## Problem: the tin-rich eutectic of a Sn-Ag-Cu solder

A model Sn-Ag-Cu solder melt is in equilibrium with solid tin, Ag₃Sn and Cu₆Sn₅ at fixed pressure. Find

1. the ternary eutectic temperature $T_E$,
2. the composition of the eutectic liquid in weight percent,
3. how closely the freezing point depressions of the two binary eutectics add up to the ternary one.

**Data.** The thermodynamic parameters are assumed, so the results belong to the model.

| Quantity | Value |
|---|---|
| Melting point of tin, $T_m$ (assumed) | 505 K |
| Heat of fusion of tin, $L$ (assumed) | 7.0 kJ/mol |
| Heat of solution per mole of Ag, $h_A$ (assumed) | 20 kJ/mol |
| Heat of solution per mole of Cu, $h_B$ (assumed) | 25 kJ/mol |
| Ag solubility extrapolated to $T_m$, $a$ (assumed mole fraction) | 0.042 |
| Cu solubility extrapolated to $T_m$, $b$ (assumed mole fraction) | 0.015 |
| Atomic masses of Sn, Ag, Cu | 118.71, 107.87, 63.55 amu |

The heats of solution refer to these reactions, divided by 3 and by 6:

$$\mathrm{Ag_3Sn(s)\to 3\,Ag(liq)+Sn(s)},\qquad \mathrm{Cu_6Sn_5(s)\to 6\,Cu(liq)+5\,Sn(s)}$$

**Premises.** Solid tin is pure and the compounds have fixed composition. In the melt, tin obeys Raoult's law and the solutes obey Henry's law, with coefficients that do not depend on composition. $L$, $h_A$ and $h_B$ do not depend on temperature. Subscripts $A$ and $B$ stand for Ag and Cu, and $x$ is a mole fraction in the liquid.

## Solution

### Step 1: tin in the melt

Tin has the same chemical potential in the liquid and in the solid:

$$\mu_\mathrm{Sn}^{\circ,\mathrm{liq}}+RT\ln x_\mathrm{Sn}=\mu_\mathrm{Sn}^{\mathrm{s}}$$

With constant $L$, the difference between pure liquid and pure solid is $L(1-T/T_m)$. Since $x_\mathrm{Sn}=1-x_A-x_B$,

$$\ln(1-x_A-x_B)=-\frac{L}{R}\left(\frac1T-\frac1{T_m}\right)\tag{1}$$

### Step 2: the compound solubilities

Equilibrium with Ag₃Sn requires $\mu_{\mathrm{Ag_3Sn}}=3\mu_\mathrm{Ag}+\mu_\mathrm{Sn}$. Solid tin is also present, so $\mu_\mathrm{Sn}=\mu_\mathrm{Sn}^{\mathrm s}$, which depends on temperature alone. Henry's law, $\mu_\mathrm{Ag}=\mu_\mathrm{Ag}^\circ+RT\ln x_A$, then gives

$$RT\ln x_A=\tfrac13\left(\mu_{\mathrm{Ag_3Sn}}-\mu_\mathrm{Sn}^{\mathrm s}\right)-\mu_\mathrm{Ag}^\circ$$

The right side does not contain $x_B$: copper leaves the silver solubility unchanged at a given temperature. The Gibbs-Helmholtz relation gives $d\ln x_A/dT=h_A/(RT^2)$. The same argument holds for Cu₆Sn₅. Integration from $T_m$ yields

$$x_A=a\,e^{-\frac{h_A}{R}\left(\frac1T-\frac1{T_m}\right)},\qquad x_B=b\,e^{-\frac{h_B}{R}\left(\frac1T-\frac1{T_m}\right)}\tag{2}$$

### Step 3: the eutectic temperature

Insert (2) into (1) and move all terms to the left. As $T$ rises, both the logarithm and the term in $1/T$ fall. The left side is positive at low temperature and negative at $T_m$, so there is one root below $T_m$. Numerically,

$$T_E=490.2\ \mathrm{K},\qquad \theta_E=T_m-T_E=14.8\ \mathrm{K}$$

On the Celsius scale, whose zero is at 273.15 K, $T_E$ is 217.1 °C.

### Step 4: the composition

At $T_E$, equation (2) gives $x_A=0.0364$ and $x_B=0.0125$. The weight fraction of silver is

$$w_A=\frac{x_Am_A}{x_Am_A+x_Bm_B+(1-x_A-x_B)m_\mathrm{Sn}}$$

and that of copper has $x_Bm_B$ in the numerator. The liquid contains 3.34 wt% Ag and 0.677 wt% Cu; the rest is tin.

### Step 5: do the depressions add?

For a binary eutectic, set the other solute to zero in (1). The roots give depressions of $\theta_A=11.4$ K for Sn-Ag and $\theta_B=4.31$ K for Sn-Cu. Their sum, 15.7 K, exceeds $\theta_E$ by 0.92 K, or 6.2 % of $\theta_E$.

To see why, expand to first order in the mole fractions and in $\theta=T_m-T$:

$$\ln(1-x_A-x_B)\approx-(x_A+x_B),\quad \frac1T-\frac1{T_m}\approx\frac{\theta}{T_m^2},\quad x_A\approx a\left(1-\frac{h_A\theta}{RT_m^2}\right)$$

and likewise for $x_B$. Equation (1) becomes linear in $\theta$, with the solution

$$\theta_E\approx\frac{RT_m^2}{L}\,\frac{a+b}{1+(h_Aa+h_Bb)/L}\tag{3}$$

Here $RT_m^2/L=303$ K, and (3) gives 14.7 K, within 1 % of the full root.

Setting $b=0$ or $a=0$ in (3) gives the binary depressions. Each has a smaller denominator than the ternary formula, because $h_A$ and $h_B$ are positive. The binary depressions therefore add up to more than $\theta_E$: at the lower ternary temperature, each compound supplies less solute than at its own binary eutectic.

At which temperatures do the compounds supply just the solute that equilibrium with solid tin requires? The plot shows the total solute mole fraction required by (1) and the solubilities from (2), singly and summed, with the parameters of the data table. The falling curve meets $x_A+x_B$ at the ternary eutectic, 490.2 K, and meets $x_A$ and $x_B$ alone at the binary eutectics, 493.6 K and 500.7 K, where each solubility is higher than at $T_E$.

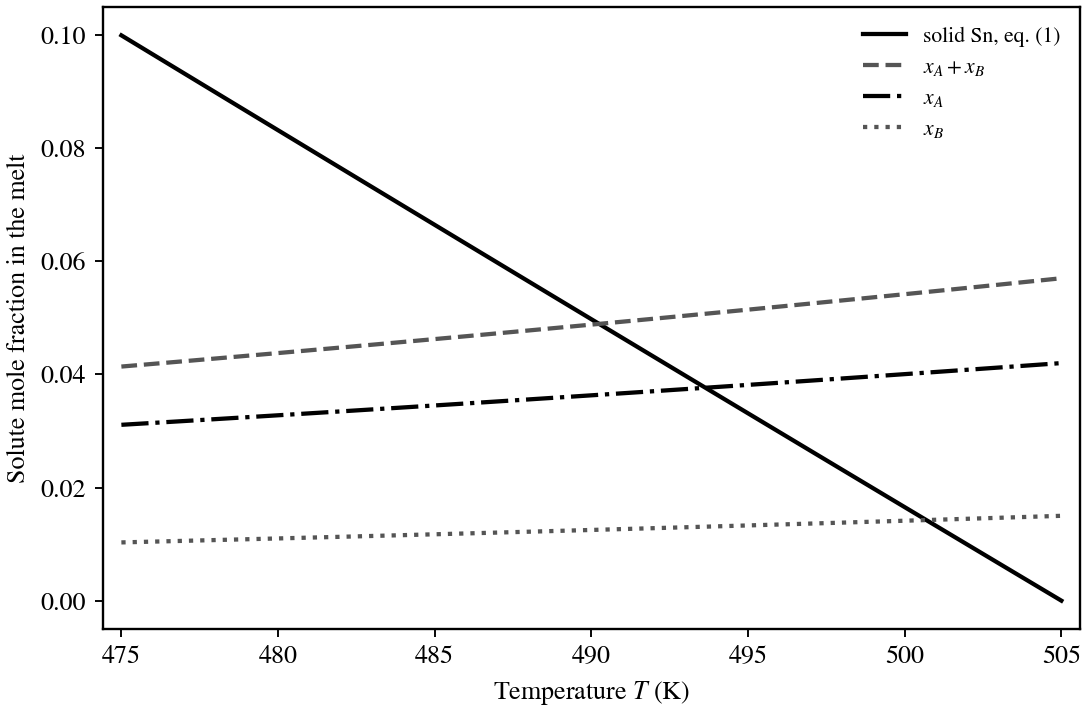

**Answer.** The model solder has its ternary eutectic at 490.2 K, with 3.34 wt% Ag and 0.677 wt% Cu. The two binary depressions nearly add, and their sum slightly overstates the ternary depression.